# Radiation damping of a magnetic sphere in a cavity: where do the rate and the sech decay come from?

I want to describe a yttrium iron garnet sphere in a microwave cavity tuned to its precession frequency. The magnetization is tipped by an angle $\theta_0$ and then left alone, and I ignore all relaxation inside the sphere. How does the Bloembergen–Pound rate

$$\frac1{\tau_r}=\frac12\mu_0\gamma\eta QM_0$$

follow from Maxwell's equations and the torque equation, and with which definitions of $\eta$ and $Q$ is the factor $1/2$ right? Why does the signal decay as a hyperbolic secant? What line width results after a small tip and after a $\pi/2$ pulse, and how large are these quantities in an example?

---

## Answer

The precessing magnetization drives the cavity. The cavity field lags it by a quarter period and exerts a torque that turns it back toward the static field. We find that field first, insert it into the torque equation, and then solve the resulting equation for the tip angle.

### 1. Premises and conventions

The treatment is classical and uses SI units.

1. **Sphere.** It has volume $V_s$ and a uniform magnetization $\mathbf M$ of fixed length $M_0$. It has no magnetic anisotropy, no intrinsic relaxation, no conduction current and no dielectric polarization. The static field is $H_0\hat{\mathbf z}$, and $B_0=\mu_0H_0$.
2. **Torque.** The magnetization obeys $\dot{\mathbf M}=-\gamma\mu_0\,\mathbf M\times\mathbf H$ with $\gamma>0$, which is the sign for electron moments. The precession frequency is $\omega_0=\gamma B_0$. The demagnetizing field of a uniformly magnetized sphere, $-\mathbf M/3$, has zero cross product with $\mathbf M$ and drops out of the torque.
3. **Cavity.** One mode is kept, and it is tuned to $\omega_0$. The sphere is small against the wavelength, so the mode's magnetic field is taken as uniform across it. There the field is linearly polarized along $x$.
4. **Losses.** $Q$ is the *loaded* quality factor: the energy of the freely ringing mode decays as $e^{-\omega_0t/Q}$, through walls and ports together. No wave enters the cavity for $t>0$.
5. **Initial state.** At $t=0$ the mode is empty and $\mathbf M=M_0(\sin\theta_0,0,\cos\theta_0)$, with $0<\theta_0<\pi$.
6. **Time scales.** We take $Q\gg1$. The ringing time of the cavity, $\tau_c=2Q/\omega_0$, is short against the damping time $\tau_r$ to be derived: $\rho\equiv\tau_c/\tau_r\ll1$.

### 2. The field that the sphere drives

Let $\mathbf u(\mathbf r)$ be the magnetic field pattern of the mode in the empty cavity with perfectly conducting walls. Inside the cavity it satisfies

$$\nabla\times\nabla\times\mathbf u=\frac{\omega_0^2}{c^2}\mathbf u,\qquad \nabla\cdot\mathbf u=0 .$$

On the walls, with normal $\mathbf n$, it satisfies $\mathbf n\cdot\mathbf u=0$ and $\mathbf n\times(\nabla\times\mathbf u)=0$. Scale it so that $\mathbf u=\hat{\mathbf x}$ at the sphere. The mode volume, the filling factor and the mode amplitude are then defined by

$$V_c=\int|\mathbf u|^2\,dV,\qquad \eta=\frac{V_s}{V_c},\qquad h(t)=\frac1{V_c}\int\mathbf u\cdot\mathbf H\,dV . \tag{1}$$

The static and demagnetizing fields are gradients. By the divergence theorem a gradient has zero overlap with $\mathbf u$, so neither contributes to $h$. The field of the mode at the sphere is $h\,\hat{\mathbf x}$.

Eliminating $\mathbf E$ from $\nabla\times\mathbf H=\varepsilon_0\,\partial_t\mathbf E$ and $\nabla\times\mathbf E=-\mu_0\,\partial_t(\mathbf H+\mathbf M)$ gives

$$\nabla\times\nabla\times\mathbf H=-\frac1{c^2}\,\partial_t^2(\mathbf H+\mathbf M).$$

Take the scalar product with $\mathbf u$ and integrate over the cavity. Two integrations by parts move the double curl onto $\mathbf u$. The surface terms contain $\mathbf n\times(\nabla\times\mathbf u)$ and $\mathbf n\times(\nabla\times\mathbf H)=\varepsilon_0\,\mathbf n\times\partial_t\mathbf E$, and both vanish on a perfect conductor. The left side therefore becomes $(\omega_0/c)^2V_ch$, and the right side becomes $-(V_c\ddot h+V_s\ddot M_x)/c^2$. We represent the losses by a term proportional to $\dot h$ and obtain

$$\ddot h+\frac{\omega_0}{Q}\dot h+\omega_0^2h=-\eta\,\ddot M_x . \tag{2}$$

Without the source, the amplitude of $h$ decays as $e^{-t/\tau_c}$ and the energy as $e^{-\omega_0t/Q}$, as premise 4 requires.

### 3. Equations for the envelopes

With $\mathbf H=H_0\hat{\mathbf z}+h\hat{\mathbf x}$, the components of the torque equation are

$$\dot M_x=-\omega_0M_y,\qquad \dot M_y=\omega_0M_x-\gamma\mu_0M_zh,\qquad \dot M_z=\gamma\mu_0M_yh . \tag{3}$$

Reversing the sign of the gyromagnetic ratio is equivalent to replacing $M_y$ by $-M_y$, which leaves (2) unchanged. The damping derived below thus holds for either sign, with $\gamma$ the magnitude.

Separate the fast precession by writing

$$M_x+iM_y=m(t)\,e^{i\omega_0t},\qquad h=\tfrac12\left[b(t)\,e^{i\omega_0t}+b^*(t)\,e^{-i\omega_0t}\right].$$

The transverse magnetization has magnitude $M_{xy}=|m|$, and $|b|$ is the peak value of the linearly polarized field. Equations (3) become

$$\dot m=-\frac{i\gamma\mu_0}{2}M_z\left(b+b^*e^{-2i\omega_0t}\right),\qquad \dot M_z=\frac{\gamma\mu_0}{2}\,\mathrm{Im}\left(mb^*+mb\,e^{2i\omega_0t}\right).$$

The envelopes change on the time scales $\tau_c$ and $\tau_r$. By premise 6 both are long against a period, because $\omega_0\tau_c=2Q$ and $\omega_0\tau_r=2Q/\rho$. Averaging over a period at fixed envelopes removes the terms at $2\omega_0$:

$$\dot m=-\frac{i\gamma\mu_0}{2}M_z\,b,\qquad \dot M_z=\frac{\gamma\mu_0}{2}\,\mathrm{Im}(mb^*). \tag{4}$$

This is where the factor $1/2$ enters. A linearly polarized field is the sum of two rotating fields of half its amplitude, and the average keeps the one that rotates with the magnetization.

Now insert the same forms into (2), with $M_x=\mathrm{Re}(m\,e^{i\omega_0t})$, and collect the coefficients of $e^{i\omega_0t}$. The terms $\mp\omega_0^2b$ cancel because the cavity is tuned, leaving

$$\ddot b+2i\omega_0\dot b+\frac{\omega_0}{Q}\left(\dot b+i\omega_0b\right)=\eta\left(\omega_0^2m-2i\omega_0\dot m-\ddot m\right).$$

On the left, $\ddot b$ and $\omega_0\dot b/Q$ are smaller than $2\omega_0\dot b$ by factors of order $1/Q$. On the right, the derivative terms are smaller than $\omega_0^2m$ by at least one factor of order $1/(\omega_0\tau_r)$. Dropping these terms and dividing by $i\omega_0^2/Q$ gives

$$\tau_c\,\dot b+b=-i\eta Q\,m . \tag{5}$$

For constant $m$ the steady solution is $b=-i\eta Qm$. If $M_x=m\cos\omega_0t$, the field is $h=\eta Qm\sin\omega_0t$: it lags by a quarter period and its amplitude is $\eta Q$ times that of the magnetization.

### 4. One equation for the tip angle

Equations (4) conserve the length of the magnetization:

$$\frac{d}{dt}\left(|m|^2+M_z^2\right)=\gamma\mu_0M_z\left[\mathrm{Im}(m^*b)+\mathrm{Im}(mb^*)\right]=0 .$$

At $t=0$, $m$ is real and $b=0$. Equations (4) and (5) then keep $m$ real and $b$ imaginary, so the precession frequency is not shifted. We can therefore put

$$m=M_0\sin\theta,\qquad M_z=M_0\cos\theta,\qquad b=-i\beta ,$$

with real $\theta(t)$ and $\beta(t)$. Both equations (4) reduce to the first of the following pair, and (5) becomes the second:

$$\dot\theta=-\frac{\gamma\mu_0}{2}\beta,\qquad \tau_c\dot\beta+\beta=\eta QM_0\sin\theta . \tag{6}$$

Eliminating $\beta$ gives the equation of a damped pendulum,

$$\tau_c\ddot\theta+\dot\theta+\frac{\sin\theta}{\tau_r}=0, \tag{7}$$

in which the constants have combined into the Bloembergen–Pound rate

$$\boxed{\frac1{\tau_r}=\frac12\mu_0\gamma\eta QM_0} \tag{8}$$

The condition $\rho\ll1$ reduces (7) to first order. To see this, integrate the second equation of (6) from the empty cavity:

$$\beta(t)=\eta QM_0\int_0^te^{-(t-t')/\tau_c}\sin\theta(t')\,\frac{dt'}{\tau_c}.$$

The exponential weight integrates to $1-e^{-t/\tau_c}$, so $|\beta|\le\eta QM_0$ and hence $|\dot\theta|\le1/\tau_r$. It follows that $|\sin\theta(t')-\sin\theta(t)|\le(t-t')/\tau_r$. Using this inside the integral gives the bound

$$\left|\frac{\beta(t)}{\eta QM_0}-\sin\theta(t)\right|\le\rho+e^{-t/\tau_c}.$$

The exponential term describes the build-up of the field, and its integrated contribution to $\theta$ is at most $\tau_c/\tau_r=\rho$. To leading order in $\rho$ the field thus follows the magnetization, and

$$\beta=\eta QM_0\sin\theta,\qquad \dot\theta=-\frac{\sin\theta}{\tau_r}. \tag{9}$$

For small angles the correction can be found in closed form. Putting $\sin\theta\simeq\theta$ and $\theta\propto e^{-\Gamma t}$ in (7) gives $\tau_c\Gamma^2-\Gamma+1/\tau_r=0$, whose slower root is

$$\Gamma=\frac1{\tau_r}\,\frac{2}{1+\sqrt{1-4\rho}}=\frac1{\tau_r}\left[1+\rho+O(\rho^2)\right]. \tag{10}$$

For $\rho>1/4$ the two roots are complex, and the small-angle solution oscillates as it decays. The monotonic decay derived next belongs to $\rho\ll1$.

### 5. The sech decay

Separate the variables in (9). Since $d\ln\tan(\theta/2)=d\theta/\sin\theta$, integration from $\theta_0$ gives

$$\boxed{\tan\frac\theta2=\tan\frac{\theta_0}{2}\,e^{-t/\tau_r}} \tag{11}$$

Define

$$t_0=\tau_r\ln\tan\frac{\theta_0}{2},\qquad s=\frac{t-t_0}{\tau_r},$$

so that $\tan(\theta/2)=e^{-s}$. The half-angle formulas then give

$$\sin\theta=\frac{2e^{-s}}{1+e^{-2s}}=\operatorname{sech}s,\qquad \cos\theta=\frac{1-e^{-2s}}{1+e^{-2s}}=\tanh s ,$$

and therefore

$$\boxed{M_{xy}=M_0\operatorname{sech}\frac{t-t_0}{\tau_r},\qquad M_z=M_0\tanh\frac{t-t_0}{\tau_r}} \tag{12}$$

The decay is not exponential because its instantaneous rate depends on the angle. From (9),

$$-\frac{d\ln M_{xy}}{dt}=\frac{\cos\theta}{\tau_r}. \tag{13}$$

Three cases follow.

- For $\theta_0<\pi/2$, $t_0$ is negative and $M_{xy}$ falls from the start. For $\theta_0\ll1$, (11) reduces to $M_{xy}=M_0\theta_0e^{-t/\tau_r}$.
- For $\theta_0=\pi/2$, $t_0=0$ and $M_{xy}=M_0\operatorname{sech}(t/\tau_r)$, which starts with zero slope.
- For $\theta_0>\pi/2$, $t_0$ is positive. The transverse magnetization first grows, reaches $M_0$ as the vector crosses the equator at $t=t_0$, and then decays. The delay diverges logarithmically as $\theta_0\to\pi$.

The transverse magnetization falls at once after a small tip, starts flat after a $\pi/2$ pulse, and rises to $M_0$ before it decays after a larger tip. The figure shows $M_{xy}/M_0$ from (12) against $t/\tau_r$ for four initial angles, and all four curves are the same hyperbolic secant shifted by $t_0$. The exponential $e^{-t/\tau_r}$, drawn for comparison, lies below the curve for $\theta_0=\pi/2$, whose decay rate reaches $1/\tau_r$ only at late times.

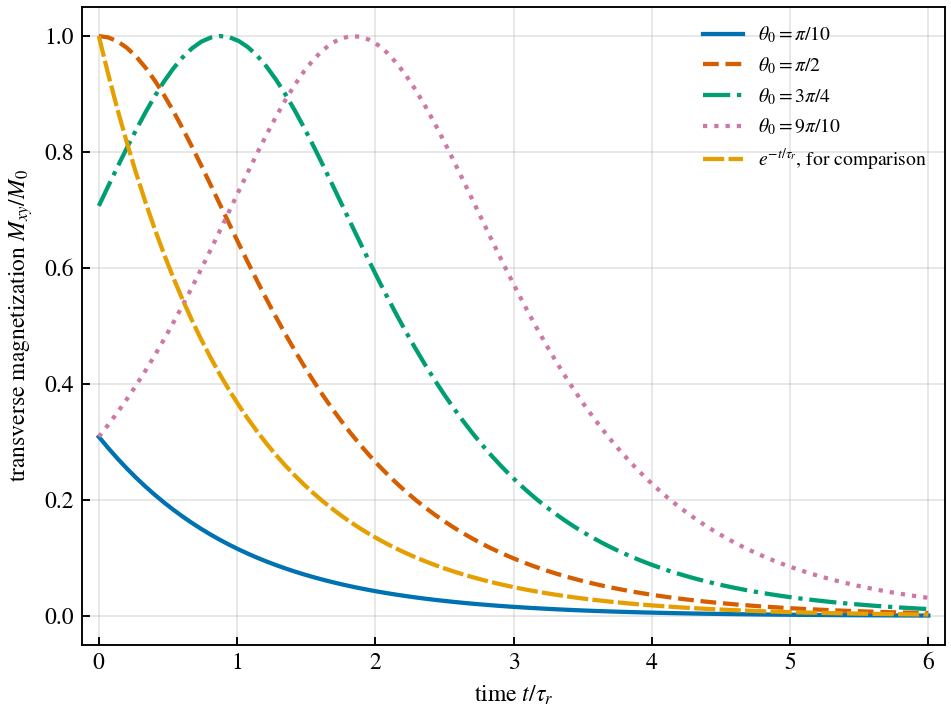

### 6. Energy balance

The energy stored in the mode equals its peak magnetic energy, $W=\tfrac12\mu_0V_c\beta^2$. With (9) and $\eta V_c=V_s$, the power lost through walls and ports is

$$P=\frac{\omega_0}{Q}W=\frac12\mu_0\omega_0\eta QV_sM_0^2\sin^2\theta .$$

The Zeeman energy of the sphere is $U=-B_0V_sM_0\cos\theta$, and by (9) it falls at the rate

$$-\dot U=\frac{B_0V_sM_0}{\tau_r}\sin^2\theta .$$

With $\omega_0=\gamma B_0$, setting $P=-\dot U$ returns (8), including its factor $1/2$. The power as a function of time is

$$P(t)=\frac{B_0V_sM_0}{\tau_r}\operatorname{sech}^2\frac{t-t_0}{\tau_r}. \tag{14}$$

Its integral over $t>0$ is $B_0V_sM_0[1+\tanh(t_0/\tau_r)]=B_0V_sM_0(1-\cos\theta_0)$, which is the energy supplied in tipping the magnetization. Since $1/\tau_r\propto V_sM_0$ in a given cavity, the power at a given angle grows as the square of the total moment.

### 7. Line widths

Take the detected signal to be proportional to the mode field. By (9) its envelope is then proportional to $M_{xy}$. Define the spectrum as the absorption part, meaning the real part, of the one-sided Fourier transform of this envelope:

$$S(\delta)=\int_0^\infty M_{xy}(t)\cos(\delta t)\,dt,\qquad \delta=2\pi\nu-\omega_0 .$$

The width $\Delta\nu$ is the full width at half maximum of $S$ in ordinary frequency $\nu$. If $S$ falls to half its peak at $\delta=\pm\delta_{1/2}$, then $\Delta\nu=\delta_{1/2}/\pi$.

**Small tip angle.** The exponential transforms into a Lorentzian,

$$S(\delta)=\frac{M_0\theta_0\tau_r}{1+\delta^2\tau_r^2}.$$

Here $\delta_{1/2}=1/\tau_r$, so

$$\boxed{\Delta\nu_{\rm small}=\frac1{\pi\tau_r}} \tag{15}$$

**After a $\pi/2$ pulse.** We need $J(a)=\int_{-\infty}^\infty e^{ias}\operatorname{sech}s\,ds$ for real $a$. Integrate around the rectangle formed by the real axis and the line $\mathrm{Im}\,s=\pi$. The vertical sides contribute nothing in the limit, since $\operatorname{sech}s$ decays exponentially along the strip. Because $\cosh(s+i\pi)=-\cosh s$, the upper side, traversed from right to left, contributes $e^{-\pi a}J$. The rectangle encloses one pole, at $s=i\pi/2$, with residue $e^{-\pi a/2}/i$. The residue theorem gives

$$\left(1+e^{-\pi a}\right)J=2\pi e^{-\pi a/2},\qquad J=\pi\operatorname{sech}\frac{\pi a}{2}.$$

The hyperbolic secant is even, so the one-sided cosine integral is $J/2$. With $a=\delta\tau_r$,

$$S(\delta)=\frac\pi2M_0\tau_r\operatorname{sech}\frac{\pi\delta\tau_r}{2}.$$

Half height is reached where $\cosh(\pi\delta\tau_r/2)=2$, so

$$\boxed{\Delta\nu_{\pi/2}=\frac{C}{\pi\tau_r},\qquad C=\frac2\pi\operatorname{arcosh}2=\frac2\pi\ln\left(2+\sqrt3\right)} \tag{16}$$

The constant is $C$ = 0.838. This line is narrower than the small-angle line, in keeping with (13): the decay rate starts at zero and approaches $1/\tau_r$ from below.

Both peak heights can be checked without a transform. By (9), $\sin\theta\,dt=-\tau_r\,d\theta$, so $S(0)=M_0\tau_r\theta_0$ for any initial angle. The two spectra above take this value at $\delta=0$.

### 8. Numerical illustration

In place of the garnet take a model sphere that obeys premises 1 and 2, so that the results are those of the model. Its assumed parameters are a magnetization $M_0$ = 150 kA/m, a gyromagnetic ratio $\gamma/2\pi$ = 28 GHz/T and a diameter of 0.5 mm. For the cavity assume a frequency of 10 GHz, a mode volume $V_c$ = 10 cm³ and a loaded quality factor $Q$ = 100. The free-space wavelength is 30.0 mm, more than fifty times the diameter.

| Quantity | Formula | Value |
|---|---|---|
| Static field | $B_0=\omega_0/\gamma$ | 0.357 T |
| Filling factor | $\eta=V_s/V_c$ | 6.54 × 10⁻⁶ |
| Damping time | Eq. (8) | 92.1 ns |
| Cavity ringing time | $\tau_c=2Q/\omega_0$ | 3.18 ns |
| Ratio of time scales | $\rho=\tau_c/\tau_r$ | 0.0345 |
| Width after a small tip | Eq. (15) | 3.45 MHz |
| Width after a $\pi/2$ pulse | Eq. (16) | 2.90 MHz |

By (10), the finite response time of the cavity raises the small-angle decay rate above $1/\tau_r$ by 3.7 percent. Since $\rho=\mu_0\gamma\eta M_0Q^2/\omega_0$, the same sphere in the same mode would reach the threshold of oscillation, $\rho=1/4$, at $Q$ = 269.

With $Q$ = 100 and an initial angle $\theta_0=9\pi/10$, the signal grows until $t_0$ = 170 ns. At that moment the cavity field at the sphere has the amplitude $\mu_0\eta QM_0$ = 0.123 mT, and the power (14) peaks at 38.1 W. Over the whole burst the sphere returns to the $z$ axis and gives up 6.84 × 10⁻⁶ J through the cavity, while the length of its magnetization stays at $M_0$.